A $^2\Sigma^+$ molecule with one nuclear spin 1/2, such as CaF, has two $F=1$ levels in $N=1$. Their zero-field splitting follows from a 2×2 matrix, which can be written with the electron spin coupled first to the nucleus ($G$ basis) or first to the rotation ($J$ basis). Dropping the off-diagonal element leaves a simple formula in each case: $K-\gamma/2$ or $3\gamma/2-K/3$. Here $\gamma$ is the spin-rotation constant, and $K=b+c/2$ combines the two hyperfine constants. The figure compares the better of the two with the full splitting,

$$\Delta=\sqrt{K^2-\gamma K+\tfrac94\gamma^2}.$$

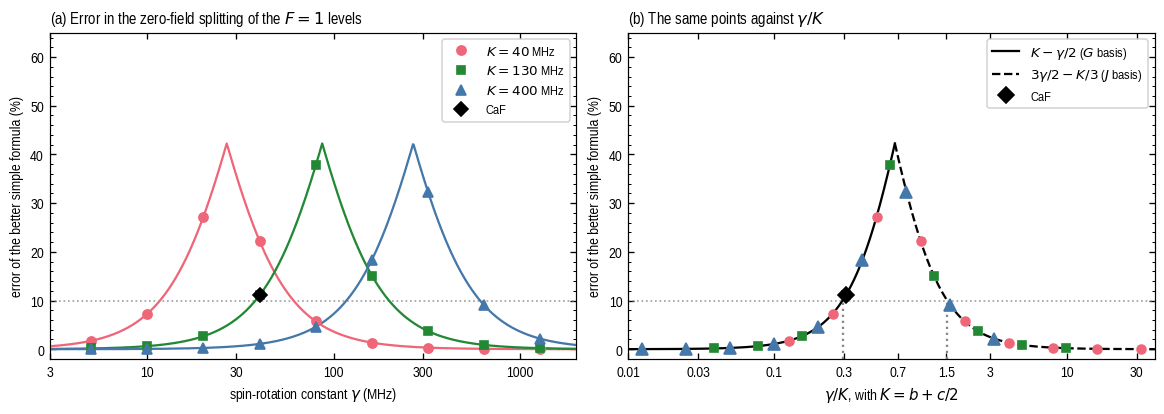

**1. Find out what "better" means.** The neglected coupling always pushes the two levels apart, so both formulas give too small a splitting. The larger result is therefore the better one, and the plotted error is always an underestimate.

**2. Read panel (a) vertically.** At $\gamma=80$ MHz, the salmon circle and the blue triangle nearly touch. Now follow each one's curve to its peak: the circle lies to the right of its peak, the triangle to the left. Their errors are similar, but they need different formulas.

The choice matters. For the circle, $K=40$ MHz, and the $G$ formula gives $40-80/2=0$: two degenerate levels. The $J$ formula gives 107 MHz, against a full splitting of 113 MHz.

**3. Look for a shift, then remove it.** The three curves in (a) have the same shape and height. On a logarithmic axis, a sideways shift is a multiplication of $\gamma$ by some factor. From $K=40$ to $K=400$ MHz, the peak moves from about 27 to 270 MHz: tenfold, just like $K$. This suggests dividing $\gamma$ by $K$, and panel (b) shows the result: all the points fall on one curve. The collapse is exact in this model, because scaling $\gamma$ and $K$ together scales both the formulas and $\Delta$ by the same factor. The touching pair from step 2 is now a decade apart, with one point on each branch.

**4. Use the peak to choose the formula.** The branches meet where the two formulas agree:

$$K-\frac{\gamma}{2}=\frac{3\gamma}{2}-\frac K3\quad\Rightarrow\quad\frac{\gamma}{K}=\frac23.$$

To the left, use $G$; to the right, use $J$. At the meeting point both formulas give $2K/3$, while $\Delta=2K/\sqrt3$. The worst error is thus $1-1/\sqrt3$, which you can check against the height of the peak.

**5. Set a tolerance and read off the range.** The horizontal dotted line marks 10%. Its crossings with the curve give:

- $\gamma/K\lesssim0.3$: $K-\gamma/2$ is good enough.
- $\gamma/K\gtrsim1.5$: $3\gamma/2-K/3$ is good enough.
- In between: use the square root.

These limits are for $\gamma$ and $K$ of the same sign, as drawn.

**6. Use the tails for a stricter tolerance.** Far from the peak, the neglected coupling enters in second order. Expanding $\Delta$ gives relative errors of about $(\gamma/K)^2$ on the far left and $0.2\,(K/\gamma)^2$ on the far right. A tenfold stricter tolerance therefore moves each limit outwards by roughly $\sqrt{10}\approx3$. For 1%, that means $\gamma/K$ below about 0.1 or above about 5. The blue triangle at 0.1 and the green square near 5 let you check both.

**7. Place your molecule.** The black diamond is CaF with rough constants, $\gamma=40$ and $K=130$ MHz. It sits on the solid branch, so the formula to try is $K-\gamma/2=110$ MHz. See which side of the 10% line the diamond falls on, then read its error as a fraction $\varepsilon$. Since the formula underestimates, the full splitting is $110/(1-\varepsilon)$ MHz. A careful reading brings you close to 124 MHz, the value from the square root.

This error measures only the cost of dropping the off-diagonal element. The uncertainty of the constants comes on top, so a point deep in either tail has an accurate formula, but not necessarily an accurate line position.